Dear colleague,

A thin sheet of holes, left in an oxide by a pulse of ionising radiation, drives a current through your external circuit while it crosses to the silicon. I will derive that current for holes that advance by biased hops, with a mean displacement $l(E)$ per hop along the field $E$, and that wait between hops for times whose density has the tail $t^{-1-a}$, with $0<a<1$. The result is the Scher–Montroll scaling. The time to cross a distance $L$ is proportional to $[L/l(E)]^{1/a}$, and the current falls as $t^{-1+a}$ before that time and as $t^{-1-a}$ after it. I will also obtain the prefactors and the small parameter on which these laws rest, and then put in numbers for a model of a 30 nm oxide at 200 K.

## 1. Premises and conventions

**Geometry.** An oxide of thickness $D$ lies between two plane electrodes, the gate and the silicon. Both are ideal conductors, held at a fixed voltage $V$ with the gate positive. The field $E=V/D$ is uniform: the holes do not interact, and their own field is left out. The coordinate $x$ runs along the field, and the current counts as positive when holes move toward larger $x$.

**Start and end.** At $t=0$ a sheet of holes of total charge $Q$ lies in the plane $x=0$, at a distance $L$ from the silicon, and each hole begins its first wait. No other carriers move, and no hole recombines on the way. A hole that reaches $x=L$ is collected and moves no further.

**Hops.** The holes occupy planes of spacing $b$, with $L=Nb$ and $N$ a whole number. A hop leads one plane forward with probability $p$ or one plane backward with probability $q=1-p$, independently of all other hops. The ratio of the two is the Boltzmann factor of the energy drop between neighbouring planes,

$$\frac{p}{q}=\exp\left(\frac{eEb}{k_BT}\right),$$

where $e$ is the elementary charge and $T$ the temperature. The planes continue without end behind the starting plane, so that the gate does not interrupt the walk. Section 3 bounds the fraction of holes that this premise affects.

**Waits.** The waiting times are independent draws from one probability density $\psi(t)$, which depends neither on the field nor on the directions of the hops. A hole that returns to a plane draws a fresh time.

**Tail.** For $t\to\infty$,

$$\psi(t)\simeq\frac{a}{\Gamma(1-a)}\,\frac{t_0^{\,a}}{t^{1+a}},\qquad 0<a<1. \tag{1}$$

This equation defines the time $t_0$. The sign $\simeq$ means that the ratio of the two sides tends to one in the limit named. Angular brackets denote the average over holes, and the current $I(t)$ is such an average. A tilde denotes the Laplace transform, $\tilde\psi(s)=\int_0^\infty \exp(-st)\,\psi(t)\,dt$.

Write $\beta=p-q$ for the bias. From $p+q=1$ and the ratio $p/q$, the mean displacement in one hop is

$$l(E)=\beta b=b\tanh\left(\frac{eEb}{2k_BT}\right). \tag{2}$$

This net advance, which is smaller than the spacing $b$, is what I mean by the mean hop length.

## 2. The waiting time at small $s$

Let $\Psi(t)=\int_t^\infty\psi(t')\,dt'$ be the probability that a wait lasts longer than $t$. Integration of (1) gives

$$\Psi(t)\simeq\frac{(t/t_0)^{-a}}{\Gamma(1-a)}.$$

The mean wait is the integral of $\Psi$ over all times, and it diverges because $a<1$. Every crossing contains at least one wait, so the mean arrival time is infinite too. The transit time will therefore need a definition other than a mean.

An integration by parts gives $1-\tilde\psi(s)=s\tilde\Psi(s)$. With $u=st$ this reads

$$1-\tilde\psi(s)=\int_0^\infty \exp(-u)\,\Psi(u/s)\,du.$$

The product $t^a\Psi(t)$ is bounded, so by dominated convergence the tail of $\Psi$ may be inserted as $s\to0$. The remaining integral is $\int_0^\infty u^{-a}\exp(-u)\,du=\Gamma(1-a)$, which cancels the denominator:

$$1-\tilde\psi(s)\simeq(st_0)^a,\qquad s\to0. \tag{3}$$

For the numerical illustration I need a definite $\psi$ with this tail. Suppose that each wait is spent in a trap of depth $\varepsilon\ge0$, measured from the shallowest trap and drawn from the density $\exp(-\varepsilon/k_BT_0)/k_BT_0$. Let the hole leave at the rate $\nu u$, where $\nu$ is a constant and $u=\exp(-\varepsilon/k_BT)$. The variable $u$ then has the density $a\,u^{a-1}$ between 0 and 1, with $a=T/T_0$. Averaging the exponential waiting law of a single trap over $u$ gives

$$\psi(t)=a\nu\int_0^1u^{a}\exp(-\nu ut)\,du,\qquad 1-\tilde\psi(s)=a\int_0^1\frac{s\,u^{a-1}}{s+\nu u}\,du. \tag{4}$$

For $\nu t\to\infty$ the upper limit of the first integral may be moved to infinity, and $\psi\simeq a\,\Gamma(1+a)\,\nu^{-a}t^{-1-a}$. Compare this with (1) and use $\Gamma(1+a)\Gamma(1-a)=\pi a/\sin\pi a$. For $T<T_0$ the trap model satisfies the tail premise with

$$a=\frac{T}{T_0},\qquad t_0=\frac1\nu\left(\frac{\pi a}{\sin\pi a}\right)^{1/a}. \tag{5}$$

Sections 3 to 8 hold for any density that obeys (1), whether or not it comes from such traps.

## 3. The number of hops in a crossing

Directions and waits are independent, so I can count the hops first and attach the times afterwards. Let $n_1$ be the number of hops a hole takes to get one plane ahead of its start for the first time. Its generating function is $f(z)=\langle z^{n_1}\rangle$ for $0\le z<1$, where a hole that never gets there contributes zero.

The first hop supplies a factor $z$. With probability $p$ it goes forward and the task is done. With probability $q$ it goes backward, and the hole must then gain one plane twice in succession, in two independent stages of the same kind. Hence

$$f=z\,(p+qf^2),\qquad f(z)=\frac{2pz}{1+\sqrt{1-4pqz^2}}, \tag{6}$$

where I have taken the root that vanishes at $z=0$, since at least one hop is needed. Because $1-4pq=\beta^2$ and $1+\beta=2p$, we have $f(1)=1$: the hole gains the plane with probability one.

Exchanging $p$ and $q$ in (6) and setting $z=1$ gives the probability of ever getting one plane behind the start, which is $2q/(1+\beta)=q/p$. The gate lies $(D-L)/b$ planes behind the start, a number I take to be whole, and collection at the silicon can but lower the chance of getting there. The fraction of holes that ever touch the plane of the gate therefore obeys

$$P_{\rm gate}\le\left(\frac qp\right)^{(D-L)/b}=\exp\left[-\frac{eE(D-L)}{k_BT}\right]. \tag{7}$$

The moments of $n_1$ follow from differentiating the first equation of (6) at $z=1$. One derivative gives $f'=1+2qf'$, and two give $f''=4qf'+2q(f'^2+f'')$. Since $1-2q=\beta$,

$$f'(1)=\frac1\beta,\qquad f''(1)=\frac{4q}{\beta^2}+\frac{2q}{\beta^3}.$$

The mean of $n_1$ is thus $1/\beta$, and its variance is $f''+f'-f'^2=(1-\beta^2)/\beta^3$.

A full crossing consists of $N$ independent advances by one plane. Its number of hops $n$ has the generating function

$$F(z)=\langle z^n\rangle=f(z)^N,$$

and the means and variances of the $N$ stages add. With $N=L/b$ and $\beta=l/b$,

$$\bar n=\langle n\rangle=\frac Ll,\qquad \frac{\langle n^2\rangle-\bar n^2}{\bar n^2}=\eta-\frac1{\bar n},\qquad \eta=\frac{b^2}{lL}. \tag{8}$$

The number $\eta$ is the small parameter of the problem. It bounds the relative variance of $n$. It also bounds $1/\bar n$, because $\eta\bar n=b^2/l^2>1$. As $\eta\to0$, a crossing therefore takes many hops, and the ratio $n/\bar n$ tends to one in probability by Chebyshev's inequality.

## 4. Arrival times and current in Laplace space

The time of the $k$-th hop is a sum of $k$ independent waits. The transform of its density is therefore $z^k$, where from now on

$$z=\tilde\psi(s).$$

The arrival time is the time of hop number $n$. Averaging $z^n$ over $n$ shows that the density of arrival times has the transform $F(z)$.

By the Shockley–Ramo theorem for plane electrodes at fixed voltage, a charge $e$ that moves by $\delta x$ sends the charge $e\,\delta x/D$ through the circuit. The current is then

$$I(t)=\frac QD\,\frac{d\langle x\rangle}{dt},$$

with collected holes counted as resting at $x=L$.

A hole makes a $k$-th hop if it has not been collected in the first $k-1$, that is, if $n\ge k$. This event is decided by the first $k-1$ directions and is independent of the direction of hop $k$. The $k$-th hop thus adds $l\,P(n\ge k)$ to the mean displacement, where $P$ denotes probability, and it does so at a time whose density has the transform $z^k$. All these contributions are positive, so the current is nowhere negative. Their sum is

$$\tilde I(s)=\frac{Ql}{D}\sum_{k=1}^\infty P(n\ge k)\,z^k=\frac{Ql}{D}\left\langle\sum_{k=1}^{n}z^k\right\rangle. \tag{9}$$

The inner sum is geometric and equals $z(1-z^n)/(1-z)$. Define $Q_L=QL/D$, so that $Ql/D=Q_L/\bar n$. Then

$$\tilde I(s)=Q_L\,\frac{z\,[1-F(z)]}{\bar n\,(1-z)}. \tag{10}$$

No approximation beyond the premises has entered (10). At $s=0$ we have $z=1$, the inner sum in (9) equals $n$, and $\tilde I(0)=Q_L$. So $Q_L$ is the charge you obtain by integrating the whole transient.

## 5. The scaling limit

By (3), the factor $z^{\bar n}$ departs appreciably from one when $\bar n\,(st_0)^a$ is of order one. This singles out the time

$$\tau=t_0\,\bar n^{1/a}=t_0\left[\frac{L}{l(E)}\right]^{1/a}. \tag{11}$$

Introduce $\theta=t/\tau$ and $\sigma=s\tau$, and let $\eta\to0$ at fixed $\sigma$ and fixed $\psi$. Then $\bar n\to\infty$ and $st_0=\sigma\,\bar n^{-1/a}\to0$, so (3) applies and gives

$$z\to1,\qquad \bar n\,(1-z)\to\sigma^a,\qquad -\bar n\ln z\to\sigma^a.$$

Now write $z^n=\exp[(n/\bar n)\,\bar n\ln z]$. This quantity lies between 0 and 1, and $n/\bar n$ tends to one in probability, so its average converges:

$$F(z)\to\exp(-\sigma^a). \tag{12}$$

Inserting these limits in (10) gives

$$\frac{\tilde I}{Q_L}\to\frac{1-\exp(-\sigma^a)}{\sigma^a}. \tag{13}$$

Let $g(\theta)$ and $J(\theta)$ be the functions whose transforms with respect to $\theta$ are the right sides of (12) and (13). By the continuity theorem for Laplace transforms of positive measures, the fraction of holes collected and the charge passed in any interval of $\theta$ converge to the integrals of $g$ and of $Q_LJ$ over that interval. In this sense the density of arrival times becomes $g(t/\tau)/\tau$, and the current becomes

$$I(t)=\frac{Q_L}{\tau}\,J\!\left(\frac t\tau\right). \tag{14}$$

The functions $g$ and $J$ contain no parameter other than $a$. Distance, field and $t_0$ affect the time dependence through the single scale $\tau$.

## 6. Back to the time domain

The function $\exp(-\sigma^a)$ is analytic in the plane cut along the negative real axis. It is absolutely integrable along the imaginary axis, where its modulus is $\exp[-|\sigma|^a\cos(\pi a/2)]$, so the density $g$ exists. Elsewhere it grows no faster than $\exp(|\sigma|^a)$. Since $a<1$, the factor $\exp(\sigma\theta)$ of the inversion integral outweighs this growth on a path that runs off to the left. I may therefore bend the path into a loop around the cut, expand $\exp(-\sigma^a)$ in powers of $\sigma^a$, and integrate term by term.

Hankel's formula and the reflection formula of the gamma function give, for each power,

$$\frac1{2\pi i}\int_{\rm loop}\sigma^{\mu}\exp(\sigma\theta)\,d\sigma=\frac{\theta^{-1-\mu}}{\Gamma(-\mu)}=-\frac{\Gamma(1+\mu)\sin\pi\mu}{\pi}\,\theta^{-1-\mu}.$$

Put $\mu=ma$ and multiply by the coefficient $(-1)^m/m!$. The term $m=0$ vanishes, and the rest is

$$g(\theta)=\frac1\pi\sum_{m=1}^\infty(-1)^{m+1}\,\frac{\Gamma(1+ma)\sin(\pi ma)}{m!}\,\theta^{-1-ma}. \tag{15}$$

By Stirling's formula, $\Gamma(1+ma)/m!$ falls faster than any geometric sequence, so the series converges for every $\theta>0$. Integrating it from $\theta$ to infinity gives the fraction of holes still in the oxide:

$$S(\theta)=\frac1\pi\sum_{m=1}^\infty(-1)^{m+1}\,\frac{\Gamma(ma)\sin(\pi ma)}{m!}\,\theta^{-ma}. \tag{16}$$

Its first term shows that $S\simeq\theta^{-a}/\Gamma(1-a)$ for $\theta\to\infty$.

To reach the current, note that the right side of (13) equals $\int_0^1\exp(-y\sigma^a)\,dy$. By the scaling rule of the Laplace transform, $\exp(-y\sigma^a)$ is the transform of $y^{-1/a}g(\theta y^{-1/a})$. Hence

$$J(\theta)=\int_0^1y^{-1/a}\,g(\theta y^{-1/a})\,dy=a\,\theta^{a-1}\int_\theta^\infty w^{-a}g(w)\,dw. \tag{17}$$

The second form follows from the substitution $w=\theta y^{-1/a}$, for which $y^{-1/a}=w/\theta$ and $|dy|=a\,\theta^aw^{-a-1}\,dw$. It is a product of two positive decreasing functions of $\theta$, so the scaled current falls throughout the transient.

**Before transit.** As $\theta\to0$, the last integral in (17) tends to the moment of $w^{-a}$ over the whole density $g$. Insert $w^{-a}=\int_0^\infty\sigma^{a-1}\exp(-\sigma w)\,d\sigma/\Gamma(a)$ and exchange the two integrations, which is allowed because the integrand is positive:

$$\int_0^\infty w^{-a}g(w)\,dw=\frac1{\Gamma(a)}\int_0^\infty\sigma^{a-1}\exp(-\sigma^a)\,d\sigma=\frac1{a\,\Gamma(a)}.$$

Thus $J\simeq\theta^{a-1}/\Gamma(a)$. With (14) and $\tau^a=t_0^aL/l$, the early current is

$$I_{\rm early}(t)=\frac{Q_L}{\Gamma(a)\,\tau}\left(\frac t\tau\right)^{-1+a}=\frac{Q\,l}{\Gamma(a)\,D\,t_0}\left(\frac t{t_0}\right)^{-1+a}. \tag{18}$$

The distance $L$ has dropped out of the last form. The early decay is therefore no effect of collection: it is the decline of the mean hopping rate of holes that are all still in the oxide.

**After transit.** Insert (15) in the first form of (17). The $m$-th term acquires the factor $y^m$, whose integral is $1/(m+1)$, so that

$$J(\theta)=\frac1\pi\sum_{m=1}^\infty(-1)^{m+1}\,\frac{\Gamma(1+ma)\sin(\pi ma)}{(m+1)!}\,\theta^{-1-ma}. \tag{19}$$

For $\theta\to\infty$ the first term dominates. Since $\Gamma(1+a)\sin(\pi a)/\pi=a/\Gamma(1-a)$, the late current is

$$I_{\rm late}(t)=\frac{a\,Q_L}{2\,\Gamma(1-a)\,\tau}\left(\frac t\tau\right)^{-1-a}. \tag{20}$$

The second term of (19) tells you how fast this law is approached:

$$\frac{I}{I_{\rm late}}=1-\frac{2\,\Gamma(1+2a)\cos\pi a}{3\,\Gamma(1+a)}\,\theta^{-a}+O(\theta^{-2a}). \tag{21}$$

## 7. The transit time

On a plot of $\ln I$ against $\ln t$, the laws (18) and (20) are straight lines of slopes $-1+a$ and $-1-a$. I define the transit time $t_{\rm tr}$ as the time at which these lines cross. Equating them gives

$$\frac{\theta^{a-1}}{\Gamma(a)}=\frac{a\,\theta^{-1-a}}{2\,\Gamma(1-a)},\qquad\text{that is,}\qquad\theta^{2a}=\frac{\Gamma(1+a)}{2\,\Gamma(1-a)}.$$

With (11), the result is

$$\boxed{\,t_{\rm tr}=C_a\,t_0\left[\frac{L}{l(E)}\right]^{1/a},\qquad C_a=\left[\frac{\Gamma(1+a)}{2\,\Gamma(1-a)}\right]^{1/(2a)}.\,} \tag{22}$$

You could instead define the transit by the time at which a chosen fraction of the holes has arrived. That time is $\tau$ multiplied by the root of $S(\theta)=\text{constant}$, and the root depends on nothing but $a$ and the chosen fraction. Such a definition changes the prefactor in (22) and leaves the dependence on $t_0$, $L$ and $l$ as it is.

## 8. A finite number of hops, and the range of validity

The effect of a finite $\eta$ on the late transient follows from (9). Let $R(t)=\int_t^\infty I(t')\,dt'$ be the charge that has yet to flow. Its transform obeys

$$s\tilde R(s)=Q_L-\tilde I(s)=\frac{Q_L}{\bar n}\left\langle\sum_{k=1}^n(1-z^k)\right\rangle.$$

As $s\to0$, the ratio $(1-z^k)/(1-z)$ rises to $k$, and the sum of $k$ from 1 to $n$ is $n(n+1)/2$. From (8), $\langle n(n+1)\rangle=\bar n^2(1+\eta)$. Together with (3) and (11) this gives $s\tilde R\simeq\tfrac12Q_L(1+\eta)(s\tau)^a$. The function $R$ is monotonic, so Karamata's Tauberian theorem applies and yields

$$R(t)\simeq\frac{Q_L\,(1+\eta)}{2\,\Gamma(1-a)}\left(\frac t\tau\right)^{-a},\qquad t\to\infty. \tag{23}$$

The integral of (20) from $t$ to infinity is the same expression without the factor $1+\eta$. A finite number of hops thus leaves the exponent of the remaining charge unchanged and raises its amplitude by the fraction $\eta$. For $\eta\to0$, comparison with (16) gives $R\simeq Q_LS/2$, which means that the holes remaining at late times have on average half the distance $L$ still to go.

The range of validity of (18), (20) and (22) is that of the premises in Section 1, together with the limit $\eta\to0$, which requires $lL\gg b^2$. That limit was taken at fixed $t/\tau$ and fixed $\psi$, so it also sends $t/t_0$ to infinity. The resulting current (14) follows the early law as $t/\tau\to0$ and the late law as $t/\tau\to\infty$.

## 9. Consequences for your measurements

**Shape.** The two limiting slopes add up to $-2$ and differ by $2a$. By (14), transients taken at different fields and distances with the same $a$ fall on one curve when you plot $I\,t_{\rm tr}/Q_L$ against $t/t_{\rm tr}$.

**Distance.** At fixed field and temperature, the slope of $\ln t_{\rm tr}$ against $\ln L$ is $1/a$, with the same $a$ that the shape gives. A mobility defined as $L/(Et_{\rm tr})$ varies as $L^{1-1/a}$, so it falls with distance although the hopping law is the same everywhere.

**Field.** For $eEb\ll k_BT$, equation (2) gives $l\simeq eEb^2/(2k_BT)$, and hence $t_{\rm tr}\propto(L/E)^{1/a}$. In this range $\eta\simeq2k_BT/(eEL)$, so the scaling limit requires $eEL\gg k_BT$. For $eEb\gg k_BT$, the advance $l$ tends to $b$, and $t_{\rm tr}$ levels off at $C_at_0(L/b)^{1/a}$. Both statements use the premise that $\psi$ does not depend on the field.

**Temperature.** In the trap model $1/a=T_0/T$, and (11) can be written as

$$\tau=t_0\exp\left(\frac{\varepsilon^*}{k_BT}\right),\qquad\varepsilon^*=k_BT_0\ln\frac Ll. \tag{24}$$

A trap is deeper than $\varepsilon^*$ with probability $\exp(-\varepsilon^*/k_BT_0)=1/\bar n$. The time scale of the crossing is therefore set by the depth that a hole exceeds, on average, once on its way.

## 10. A 30 nm oxide at 200 K

Take a model of an SiO₂ layer with $D$ = 30 nm at $T$ = 200 K and $V$ = 3 V, so that $E$ = 0.100 V/nm. Let the sheet start 2 nm from the gate, which leaves $L$ = 28 nm. I assume a plane spacing $b$ = 0.5 nm and the trap model (4), with assumed values $T_0$ = 800 K and $\nu$ = 10⁹ s⁻¹. The numbers that follow belong to this model and are not properties of the material.

The crossing spans $N$ = 56 planes, and $eEb/k_BT$ = 2.90. Equation (2) gives $l$ = 0.448 nm, so a hole needs $\bar n$ = 62.5 hops on average. The small parameter is $\eta$ = 0.0199, and by (23) it raises the late amplitude by 2.0 per cent. By (7), a fraction of at most 9.1 × 10⁻⁶ of the holes ever touches the plane of the gate. At $s=1/\tau$, the full transform (10), evaluated with (4) and (6), gives $\tilde I/Q_L$ = 0.624, against 0.632 from the scaling form (13).

From (5), $a$ = 0.25 and $t_0$ = 1.52 ns. Equation (11) then gives $\tau$ = 23.2 ms, and the depth in (24) is $\varepsilon^*$ = 0.285 eV. With $C_a$ = 0.137, the transit time (22) is

**$t_{\rm tr}$ = 3.18 ms.**

The limiting slopes of the current are -0.75 before transit and -1.25 after it. The table lists the scaling-limit current from (14) and (19), its ratios to the laws (18) and (20), and the collected fraction $1-S$ from (16).

| $t/t_{\rm tr}$ | $t$ (s) | $I/Q_L$ (s⁻¹) | $I/I_{\rm early}$ | $I/I_{\rm late}$ | $1-S$ |
|---|---|---|---|---|---|
| $10^{-2}$ | 3.18 × 10⁻⁵ | 1620 | 0.974 | 0.0974 | 0.00486 |
| $1$ | 0.00318 | 23.9 | 0.453 | 0.453 | 0.230 |
| $10^{2}$ | 0.318 | 0.131 | 0.0783 | 0.783 | 0.646 |
| $10^{4}$ | 31.8 | 4.89 × 10⁻⁴ | 0.00926 | 0.926 | 0.873 |
| $10^{6}$ | 3180 | 1.63 × 10⁻⁶ | 9.76 × 10⁻⁴ | 0.976 | 0.958 |

Two decades before $t_{\rm tr}$, the current lies 2.6 per cent below the early law. Two decades after it, the current still lies 22 per cent below the late law, because the correction in (21) dies away as slowly as $t^{-a}$. At $t_{\rm tr}$ itself, 23 per cent of the holes have arrived. In this model you would have to wait 53.9 ms to collect half of them, and 86.3 s to collect nine tenths.

The current bends from the early law to the late law over several decades, with no sharp knee, and stays below both. The figure shows $I/Q_L$ from (14) and (19) on logarithmic axes, together with the straight lines (18) and (20), for $a$ = 0.25 and $\tau$ = 23.2 ms. The lines cross at $t_{\rm tr}$, where the current is only 45 per cent of their common value.

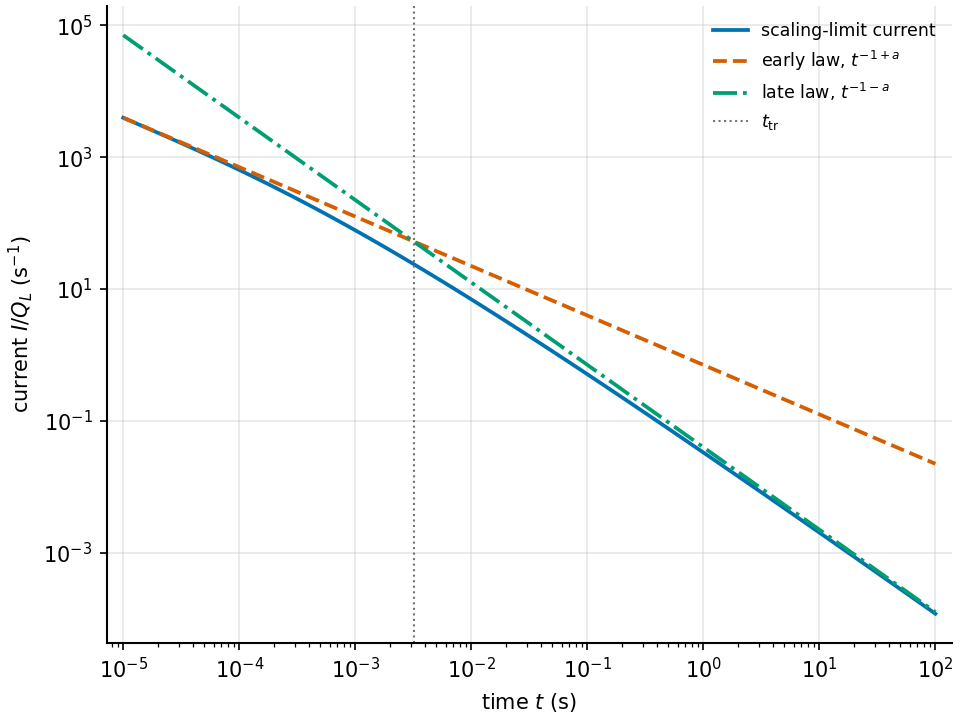

